\section*{Self-consistent soft mode of the anharmonic core--shell model}

A core--shell spring with a negative harmonic constant and a positive quartic constant makes a polar mode unstable in the harmonic approximation. Thermal and zero-point fluctuations of the core--shell displacement stiffen the spring. When they outweigh the negative constant, the mode has a real frequency that rises with temperature.

\subsection*{Premises and conventions}

\textbf{P1. Coordinates.} The crystal consists of $N$ equivalent cells of fixed volume $v$ at positions $\mathbf r_i$, with periodic boundary conditions. Each cell holds a rigid ionic unit and a polarisable unit made of a core and a massless shell. All motion is along one axis. The displacement of the core relative to the rigid unit is $u_i$, with momentum $p_i$ and reduced mass $\mu$. The displacement of the shell relative to its own core is $w_i$.

\textbf{P2. Energy.} At zero macroscopic electric field the potential energy is
\begin{equation}\label{V}
V=\sum_i\Big[\frac R2(u_i+w_i)^2+\frac{g_2}{2}w_i^2+\frac{g_4}{4}w_i^4\Big]+\frac12\sum_q J_q|u_q|^2 ,
\end{equation}
where $u_q=N^{-1/2}\sum_i u_i e^{-\mathrm i\mathbf q\cdot\mathbf r_i}$. The spring $R$ joins the shell to the rigid unit, and $J_q$ couples the cores of different cells. The constants do not depend on temperature and obey $g_4>0$, $-R<g_2<0$, $J_0=0$ and $J_q=J_{-q}>0$ for $q\neq0$. The uniform mode $q=0$ is called the soft mode.

\textbf{P3. Adiabatic shells.} The shells minimise the energy for each configuration of the cores, so that
\begin{equation}\label{H}
H=\sum_i\frac{p_i^2}{2\mu}+U(u),\qquad U(u)=\min_w V(u,w).
\end{equation}

\textbf{P4. Self-consistent phonon approximation.} The cores are described by a harmonic trial Hamiltonian centred on $u_i=0$, and the shells by a linear trial response $w_i=-\lambda u_i$. The trial parameters make the resulting upper bound on the free energy stationary. The frequencies $\omega_q$ are those of the trial Hamiltonian.

\textbf{P5. Large crystal.} The limit $N\to\infty$ is taken at fixed $\omega_0>0$, so that the single term $q=0$ has no weight in the zone average $\overline{f_q}=N^{-1}\sum_q f_q$. The moments of the coupling are $m_n=\overline{J_q^{-n}}$, with $q=0$ omitted, and $m_1$ is taken to be finite.

SI units are used. An oscillator of mass $\mu$ and stiffness $K$ has the mean square displacement
\begin{equation}\label{s}
s(K,T)=\frac{\hbar}{2\mu\omega}\coth\frac{\hbar\omega}{2k_BT},\qquad \omega=\sqrt{K/\mu},
\end{equation}
with the classical limit $k_BT/K$. At $T=0$ the hyperbolic cotangent equals 1.

\subsection*{Results}

\textbf{Result 1 (self-consistent spring).} Under P1--P5 the anharmonic spring acts as a harmonic spring $g_T$ in series with $R$:
\begin{equation}\label{main}
g_T=g_2+3g_4\langle w^2\rangle,\qquad \mu\omega_0^2=\frac{Rg_T}{R+g_T},
\end{equation}
and $\mu\omega_q^2=\mu\omega_0^2+J_q$. The equations are closed by $\langle w^2\rangle=\sigma(g_T,T)$, where
\begin{equation}\label{sigma}
\sigma(g,T)=\Big(\frac{R}{R+g}\Big)^2\,\overline{s\big(J_q+\kappa(g),T\big)},\qquad \kappa(g)=\frac{Rg}{R+g}.
\end{equation}

\textbf{Result 2 (existence).} A solution with $\omega_0>0$ exists if and only if
\begin{equation}\label{G}
G(T)\equiv g_2+3g_4\,\sigma(0,T)>0 .
\end{equation}
It is unique, increases with $T$ and satisfies $\mu\omega_0^2<g_T<G(T)$.

\textbf{Result 3 (classical fluctuations).} If the fluctuations are classical and $m_2$ is finite, then as $T$ approaches $T_c$ from above
\begin{equation}\label{cl}
\mu\omega_0^2=\frac{|g_2|}{1+|g_2|\,(2/R+m_2/m_1)}\,\frac{T-T_c}{T_c}+o(T-T_c),
\end{equation}
where $T_c=|g_2|/(3g_4k_Bm_1)$.

\textbf{Result 4 (Barrett form).} Let $J_q=J$ for all $q\neq0$, so that the zone average reduces to that of a single quantum oscillator. Define
\begin{equation}\label{defs}
T_1=\frac{\hbar}{k_B}\sqrt{\frac J\mu},\qquad A=\frac{3g_4k_B}{J},\qquad T_0=\frac{|g_2|}{A},\qquad \Theta=\frac{T_1}{2}\coth\frac{T_1}{2T}.
\end{equation}
Then $G=A(\Theta-T_0)$, and wherever this is positive
\begin{equation}\label{bounds}
\frac{G}{1+\eta}\le\mu\omega_0^2<g_T<G,\qquad \eta=A\Theta\Big(\frac3R+\frac1J\Big).
\end{equation}
For weak anharmonicity, $\eta\ll1$, the soft mode therefore has the Barrett form
\begin{equation}\label{barrett}
\mu\omega_0^2\simeq A\Big[\frac{T_1}{2}\coth\frac{T_1}{2T}-T_0\Big],
\end{equation}
whose right side exceeds the left by a fraction of at most $\eta$. If $T_0>T_1/2$, the frequency vanishes at
\begin{equation}\label{Tstar}
T_*=\frac{T_1}{2\,\mathrm{artanh}(T_1/2T_0)}<T_0 .
\end{equation}
If $T_0<T_1/2$, it stays positive down to $T=0$, and the model is called a quantum paraelectric.

\textbf{Result 5 (permittivity).} Let the core carry the charge $X$, the shell $Y$ and the rigid unit $-Z$, with $Z=X+Y$. Let a uniform macroscopic field $E$ add $-E\sum_i(Zu_i+Yw_i)$ to $V$, and let the centres of the trial distributions shift in response. The static and high-frequency relative permittivities are then
\begin{equation}\label{eps}
\varepsilon=\varepsilon_b+\frac{X^2}{\varepsilon_0vg_T},\qquad \varepsilon_\infty=1+\frac{Y^2}{\varepsilon_0v(R+g_T)},
\end{equation}
with $\varepsilon_b=1+Z^2/(\varepsilon_0vR)$. Under the premises of \eqref{barrett},
\begin{equation}\label{epsB}
\varepsilon\simeq\varepsilon_b+\frac{C}{\Theta-T_0},\qquad C=\frac{X^2}{\varepsilon_0vA}.
\end{equation}

\subsection*{Proof of Result 1}

\emph{The adiabatic energy.} The curvature of \eqref{V} with respect to a shell coordinate is $R+g_2+3g_4w_i^2$, which is positive by P2. Each shell thus has a unique equilibrium position, and $U(u)$ is well defined. For small displacements that position is $w_i=-Ru_i/(R+g_2)$. Inserting it in \eqref{V} gives the uniform mode the harmonic stiffness $Rg_2/(R+g_2)$. This is negative, so the configuration $u_i=0$ is unstable in the harmonic approximation.

\emph{The trial state.} Take
\begin{equation}
H_0=\sum_i\frac{p_i^2}{2\mu}+U_0,\qquad U_0=\frac12\sum_qK_q|u_q|^2,
\end{equation}
with $K_q=K_{-q}=\mu\omega_q^2>0$. This is a set of $N$ independent oscillators, with free energy
\begin{equation}
F_0=k_BT\sum_q\ln\Big(2\sinh\frac{\hbar\omega_q}{2k_BT}\Big).
\end{equation}
The derivative of an oscillator's free energy with respect to its stiffness is half its mean square displacement. Since $d\omega_q/dK_q=1/(2\mu\omega_q)$, each term of $F_0$ has the derivative $s_q/2$, where $s_q=s(K_q,T)$ is given by \eqref{s}. Hence $\langle|u_q|^2\rangle=s_q$, the brackets denoting the thermal average with $H_0$. By translational invariance all cells have the same variance,
\begin{equation}
S=\langle u_i^2\rangle=\overline{s_q}.
\end{equation}
The position distribution of a harmonic system in thermal equilibrium is Gaussian, in quantum as in classical statistics. The trial shell displacement $w_i=-\lambda u_i$ is then Gaussian too, with
\begin{equation}\label{gauss}
\langle w^2\rangle=\lambda^2S,\qquad \langle w^4\rangle=3\langle w^2\rangle^2=3\lambda^4S^2 .
\end{equation}

\emph{The bound.} The Hamiltonians $H$ and $H_0$ have the same kinetic energy, so the Gibbs--Bogoliubov inequality for the free energy $F$ of $H$ reads $F\le F_0+\langle U-U_0\rangle$. Because $U$ is a minimum over the shell positions, $U(u)\le V(u,-\lambda u)$ for any $\lambda$. Combining the two inequalities and using \eqref{gauss} gives $F/N\le\phi$, with
\begin{equation}\label{phi}
\phi=\frac{F_0}{N}+\frac12\overline{(J_q-K_q)s_q}+\frac12\big[R(1-\lambda)^2+g_2\lambda^2\big]S+\frac34g_4\lambda^4S^2 .
\end{equation}

\emph{Variation of the shell response.} The quantities $F_0$, $s_q$ and $S$ do not depend on $\lambda$, so
\begin{equation}
\frac{\partial\phi}{\partial\lambda}=S\big[-R(1-\lambda)+(g_2+3g_4\lambda^2S)\lambda\big].
\end{equation}
The combination $g_2+3g_4\lambda^2S$ is the $g_T$ of \eqref{main}. It equals the average of the curvature $g_2+3g_4w^2$ of the core--shell energy. Since $R+g_T\ge R+g_2>0$, the derivative vanishes at
\begin{equation}\label{lam}
\lambda=\frac{R}{R+g_T}.
\end{equation}

\emph{Variation of the stiffnesses.} In the derivative of \eqref{phi} with respect to $K_q$, the term $s_q/2$ from $F_0$ cancels the term $-s_q/2$ from the explicit $K_q$. The remaining terms arise through $s_q$ and $S$:
\begin{equation}
N\frac{\partial\phi}{\partial K_q}=\frac12\frac{\partial s_q}{\partial K_q}\big[J_q-K_q+R(1-\lambda)^2+g_T\lambda^2\big].
\end{equation}
Varying $K_q$ and a distinct $K_{-q}$ together doubles this expression and leaves its zero unchanged. Both factors in \eqref{s} are positive, the first decreases with $\omega$ and the second does not increase, so $\partial s_q/\partial K_q<0$. The square bracket must therefore vanish. With \eqref{lam},
\begin{equation}
K_q-J_q=\frac{Rg_T^2+g_TR^2}{(R+g_T)^2}=\frac{Rg_T}{R+g_T}=\kappa(g_T).
\end{equation}
Setting $q=0$ gives the second equation of \eqref{main}. Inserting $\lambda$ and $K_q$ in $\langle w^2\rangle=\lambda^2S$ gives \eqref{sigma}, which completes the proof.

The relation can be written $1/(\mu\omega_0^2)=1/R+1/g_T$, the rule for two springs in series. As $g_T\to0$, \eqref{lam} gives $\lambda\to1$: the shell stays with the rigid unit, and a uniform displacement of the cores meets no restoring force.

\subsection*{Proof of Result 2}

Because $R+g_T>0$, the condition $\omega_0>0$ is equivalent to $g_T>0$. The solutions sought are thus the positive zeros of
\begin{equation}
D(g)=g-g_2-3g_4\,\sigma(g,T).
\end{equation}
As $g$ increases, $\kappa(g)$ increases, so each $s(J_q+\kappa,T)$ decreases. The factor $R^2/(R+g)^2$ decreases as well. Hence $\sigma$ is a decreasing function of $g$, and $D$ is continuous and strictly increasing.

The inequality $\coth x\le1+1/x$ gives $s(J_q,T)\le k_BT/J_q+\hbar/(2\sqrt{\mu J_q})$. The zone average of the first term is finite by P5. That of the second is finite because $\overline{J_q^{-1/2}}\le\sqrt{m_1}$ by the Cauchy--Schwarz inequality. So $\sigma(0,T)$ is finite, and $D$ rises from $-G(T)$ at $g\to0$ to infinity at $g\to\infty$. It has one positive zero if $G>0$ and none otherwise.

At the zero, $\sigma(g_T,T)<\sigma(0,T)$ gives $g_T<G$, and the series rule gives $\mu\omega_0^2<g_T$. Raising $T$ at fixed $g$ raises $\sigma$ and lowers $D$, which moves the zero to larger $g$. Thus $g_T$ and $\omega_0$ increase with temperature. Both tend to zero when $G$ tends to zero from above.

\subsection*{Proof of Result 3}

With $s=k_BT/K$, equation \eqref{sigma} becomes
\begin{equation}
\sigma(g,T)=\frac{k_BT\,M(\kappa)}{(1+g/R)^2},\qquad M(\kappa)=\overline{(J_q+\kappa)^{-1}} .
\end{equation}
Since $M(0)=m_1$, we have $G=-|g_2|+3g_4k_Bm_1T=|g_2|(T/T_c-1)$. By Result 2 the solution exists for $T>T_c$, and $g_T\to0$ as $T\to T_c$. The self-consistency condition $g_T+|g_2|=3g_4\sigma$ is linear in $T$ and can be solved for it:
\begin{equation}\label{Tg}
\frac{T}{T_c}=\Big(1+\frac{g_T}{|g_2|}\Big)\Big(1+\frac{g_T}{R}\Big)^2\frac{m_1}{M(\kappa)},
\end{equation}
where $\kappa=\kappa(g_T)=\mu\omega_0^2$. To expand the last factor, use the identity
\begin{equation}
m_1-M(\kappa)=\kappa\,\overline{J_q^{-1}(J_q+\kappa)^{-1}} .
\end{equation}
By monotone convergence the average on the right tends to $m_2$ as $\kappa\to0$. For finite $m_2$ it follows that $m_1/M=1+\kappa m_2/m_1+o(\kappa)$. Also $g_T=\kappa+O(\kappa^2)$, so \eqref{Tg} gives
\begin{equation}
\frac{T-T_c}{T_c}=\kappa\Big(\frac1{|g_2|}+\frac2R+\frac{m_2}{m_1}\Big)+o(\kappa).
\end{equation}
Solving for $\kappa$ yields \eqref{cl}. In its denominator, $2/R$ comes from the decrease of the shell response $\lambda$ as the spring stiffens, and $m_2/m_1$ from the decrease of the core fluctuations.

The premise on $m_2$ cannot be dropped. Take a spherical zone of radius $q_D$ in three dimensions, with $J_q=J_Dx^2$ and $x=|\mathbf q|/q_D$. Then $m_1=3/J_D$, whereas $m_2$ diverges, and
\begin{equation}
M(\kappa)=\int_0^1\frac{3x^2\,dx}{J_Dx^2+\kappa}=m_1\Big[1-\sqrt{\frac{\kappa}{J_D}}\arctan\sqrt{\frac{J_D}{\kappa}}\Big].
\end{equation}
Equation \eqref{Tg} now gives $T/T_c-1=(\pi/2)\sqrt{\kappa/J_D}+O(\kappa)$. For this spectrum it is $\omega_0$, rather than its square, that is proportional to $T-T_c$ close to $T_c$.

\subsection*{Proof of Result 4}

\emph{The single oscillator.} For $J_q=J$ at all $q\neq0$, Parseval's theorem turns the coupling term of \eqref{V} into $\frac12J\sum_i(u_i-u_{\rm av})^2$, where $u_{\rm av}=N^{-1}\sum_iu_i$. Each core is tied to the mean displacement of all cores. The $N-1$ non-uniform modes share the stiffness $J+\kappa$, and by P5 they carry the whole zone average:
\begin{equation}\label{single}
g_T=g_2+3g_4\Big(\frac{R}{R+g_T}\Big)^2s\big(J+\kappa(g_T),T\big).
\end{equation}
The oscillator that supplies the fluctuations is thus distinct from the soft mode, and its frequency tends to $\Omega=\sqrt{J/\mu}$ as $\omega_0\to0$. With $\hbar\Omega=k_BT_1$ and $\mu\Omega^2=J$, equation \eqref{s} gives
\begin{equation}
\sigma(0,T)=s(J,T)=\frac{\hbar\Omega}{2J}\coth\frac{\hbar\Omega}{2k_BT}=\frac{k_B\Theta}{J}.
\end{equation}
Inserting this in \eqref{G} gives $G=-|g_2|+A\Theta=A(\Theta-T_0)$. The upper bounds in \eqref{bounds} are those of Result 2.

\emph{The lower bound.} Put $\rho=\sigma(g_T,T)/\sigma(0,T)$. Equation \eqref{single} then reads
\begin{equation}\label{rho}
g_T=G-A\Theta(1-\rho).
\end{equation}
The product $Ks(K,T)$ equals $k_BT\,x\coth x$ with $x=\hbar\omega/2k_BT$. It increases with $K$, because
\begin{equation}
\frac{d}{dx}(x\coth x)=\frac{\sinh2x-2x}{2\sinh^2x}>0 .
\end{equation}
At $T=0$ the product is $\hbar\omega/2$, which increases too. Therefore $s(J+\kappa,T)/s(J,T)\ge J/(J+\kappa)$. Using in turn $\kappa<g_T$, the inequality $1/(1+y)\ge e^{-y}$ for $y\ge0$, and $e^{-y}\ge1-y$, we find
\begin{equation}
\rho\ge\frac{1}{(1+g_T/R)^2(1+g_T/J)}\ge e^{-bg_T}\ge1-bg_T,\qquad b=\frac2R+\frac1J .
\end{equation}
With \eqref{rho} this gives $g_T\ge G-A\Theta bg_T$, that is, $g_T\ge G/(1+A\Theta b)$. The series rule and $G<A\Theta$ then give
\begin{equation}
\frac1{\mu\omega_0^2}=\frac1{g_T}+\frac1R\le\frac{1+A\Theta b+G/R}{G}\le\frac{1+\eta}{G},
\end{equation}
which completes \eqref{bounds}. If $g_2$ and $g_4$ are scaled to zero at a fixed ratio, $T_0$ and $T_1$ are unchanged and $\eta\to0$ at any fixed temperature. In this limit the ratio of the two sides of \eqref{barrett} tends to 1.

\emph{The two regimes.} The function $\Theta$ increases from $T_1/2$ at $T=0$ without bound. If $T_0>T_1/2$, the equation $\Theta=T_0$ has one root, given by $\tanh(T_1/2T_*)=T_1/2T_0$. This is \eqref{Tstar}, and $T_*<T_0$ follows from $\mathrm{artanh}\,y>y$ for $0<y<1$. By \eqref{bounds}, $\omega_0$ vanishes together with $G$, so $T_*$ does not rest on $\eta$ being small. If $T_0<T_1/2$, then $G$ is positive at all temperatures. By \eqref{defs} this condition is the same as
\begin{equation}\label{zp}
\frac{\hbar}{2\sqrt{\mu J}}>\frac{|g_2|}{3g_4},
\end{equation}
which says that the zero-point fluctuation suffices to make the spring positive. This proves Result 4.

For $T\gg T_1$ the expansion $\Theta=T+T_1^2/(12T)+\dots$ reduces \eqref{barrett} to $A(T-T_0)$. The flat spectrum has $m_1=1/J$ and $m_2=1/J^2$, so $T_0$ is the classical $T_c$ of Result 3, and the slope in \eqref{cl} is $A/(1+|g_2|b)$. The two slopes agree in the limit of weak anharmonicity.

\subsection*{Proof of Result 5}

Centre the trial distribution of the cores on $\xi$, and take $w_i=\zeta-\lambda(u_i-\xi)$ for the shells, so that $\zeta$ is the mean core--shell displacement. The Gaussian moments become $\langle w^2\rangle=\zeta^2+\lambda^2S$ and $\langle w^4\rangle=\zeta^4+6\zeta^2\lambda^2S+3\lambda^4S^2$. A uniform shift costs no coupling energy, since $J_0=0$. The bound \eqref{phi} therefore gains the terms
\begin{equation}
\Delta\phi=\frac R2(\xi+\zeta)^2+\frac12(g_2+3g_4\lambda^2S)\zeta^2+\frac{g_4}{4}\zeta^4-E(Z\xi+Y\zeta).
\end{equation}
The shifts enter the conditions on $\lambda$ and $K_q$ through $\zeta^2$, so $g_T$ keeps its zero-field value to first order in $E$. To that order, stationarity with respect to $\xi$ and $\zeta$ requires
\begin{equation}\label{lin}
R(\xi+\zeta)=ZE,\qquad R(\xi+\zeta)+g_T\zeta=YE .
\end{equation}
Subtraction gives $\zeta=-XE/g_T$. The mean dipole moment of a cell is
\begin{equation}
Z\xi+Y\zeta=Z(\xi+\zeta)-X\zeta=\Big(\frac{Z^2}{R}+\frac{X^2}{g_T}\Big)E .
\end{equation}
Equating it to $\varepsilon_0(\varepsilon-1)vE$ gives the first formula of \eqref{eps}. The high-frequency permittivity is defined as the response with the cores held in their zero-field distribution. Then $\xi=0$, the second equation of \eqref{lin} gives $\zeta=YE/(R+g_T)$, and the dipole moment $Y\zeta$ gives the second formula. Finally, \eqref{bounds} places $\varepsilon-\varepsilon_b$ between $C/(\Theta-T_0)$ and $1+\eta$ times that value, which proves \eqref{epsB}.

\subsection*{Numerical illustration: a model cell of KTaO$_3$}

Take the three oxygen atoms of a cubic perovskite cell as the polarisable unit, and potassium and tantalum together as the rigid unit. The atomic masses are 15.999 amu for O, 39.098 amu for K and 180.948 amu for Ta, so that
\begin{equation}
\mu=\frac{3m_{\rm O}(m_{\rm K}+m_{\rm Ta})}{3m_{\rm O}+m_{\rm K}+m_{\rm Ta}}
\end{equation}
is 39.4 amu. Two compiled values for KTaO$_3$ are used: the lattice constant $a=3.9885$ \AA{} at 300 K (listed by Wikipedia), which fixes $v=a^3$, and the high-frequency dielectric constant 4.592 (Houtput 2024, temperature not stated). Both are used without a temperature correction.

The flat spectrum of Result 4 is assumed, with the assumed parameters $R=80$ eV/\AA$^2$, $J=2$ eV/\AA$^2$, $g_2=-0.1$ eV/\AA$^2$, $g_4=10$ eV/\AA$^4$ and $Z=-6\,e$, where $e$ is the elementary charge. All the results below belong to this model and are not properties of the material.

Matching $\varepsilon_\infty$ in \eqref{eps} to the compiled value at $g_T=0$, with a negative shell charge, gives $Y=-10.0\,e$ and $X=4.04\,e$. Equation \eqref{defs} gives $T_1=169$ K, $T_0=77.4$ K and $A=1.29$ meV/(\AA$^2$\,K). The constants of \eqref{epsB} are $\varepsilon_b=2.28$ and $C$ = 3.60 × 10⁴ K.

In the harmonic approximation the soft mode has an imaginary frequency, with $\hbar|\omega_0|=3.26$ meV. With classical fluctuations it would be stable above $T_0$, and as $T$ approaches $T_0$ from above, the slope of $\mu\omega_0^2$ would tend to $A$ divided by 1.052. With quantum fluctuations, the square root of the left side of \eqref{zp} is 0.0603 \AA{} and that of the right side is 0.0577 \AA. The zero-point amplitude is the larger, so the model is a quantum paraelectric.

In the table $g_T$ is the numerical root of \eqref{single}, $\omega_0$ follows from \eqref{main} and $\varepsilon$ from \eqref{eps}. The frequency $\omega_B=\sqrt{G/\mu}$ is that of the Barrett form \eqref{barrett}.

\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $g_T$ (meV/\AA$^2$) & $\hbar\omega_0$ (meV) & $\hbar\omega_B$ (meV) & $\eta$ & $\varepsilon$\\ \hline
0 & 8.98 & 0.976 & 0.990 & 0.0587 & 5180\\
100 & 55.0 & 2.41 & 2.49 & 0.0853 & 848\\
300 & 252 & 5.17 & 5.62 & 0.214 & 187
\end{tabular}
\end{center}

Each row obeys \eqref{bounds}. The Barrett frequency exceeds the self-consistent one by 1.5\% at $T=0$ and by 8.8\% at 300 K. On cooling from 300 K, the soft-mode energy of the model falls from 5.17 meV to the zero-temperature value of 0.976 meV, and the static permittivity rises to the finite limit 5180.

Temperature is varied in the figure, which shows the soft-mode stiffness $\mu\omega_0^2$ of the model cell with $\mu$, $R$, $J$, $g_2$ and $g_4$ fixed at the values above. The self-consistent curve lies between the Barrett form $G$ and the lower bound $G/(1+\eta)$ of \eqref{bounds}, which move apart as the temperature rises. The classical limit $A(T-T_0)$ of the Barrett form crosses zero at $T_0=77.4$ K, whereas zero-point fluctuations make $\mu\omega_0^2$ level off at the positive value 8.98 meV/\AA$^2$.

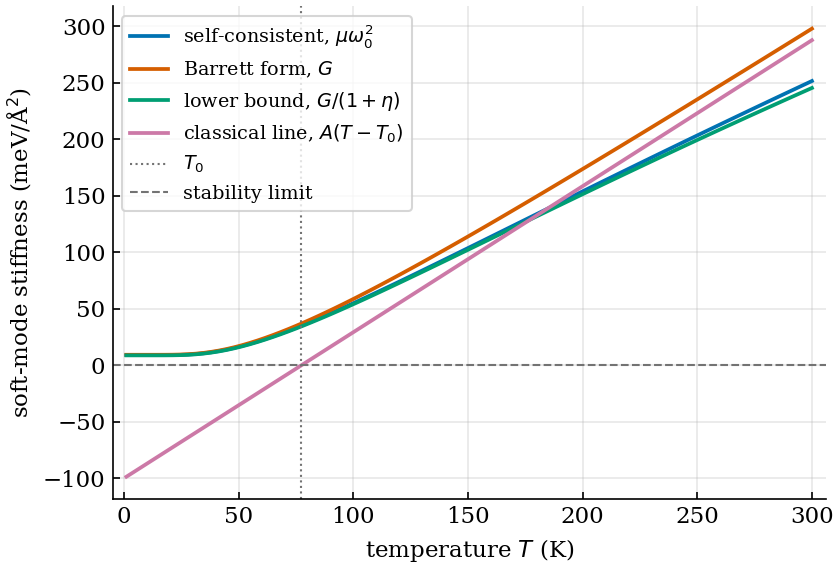

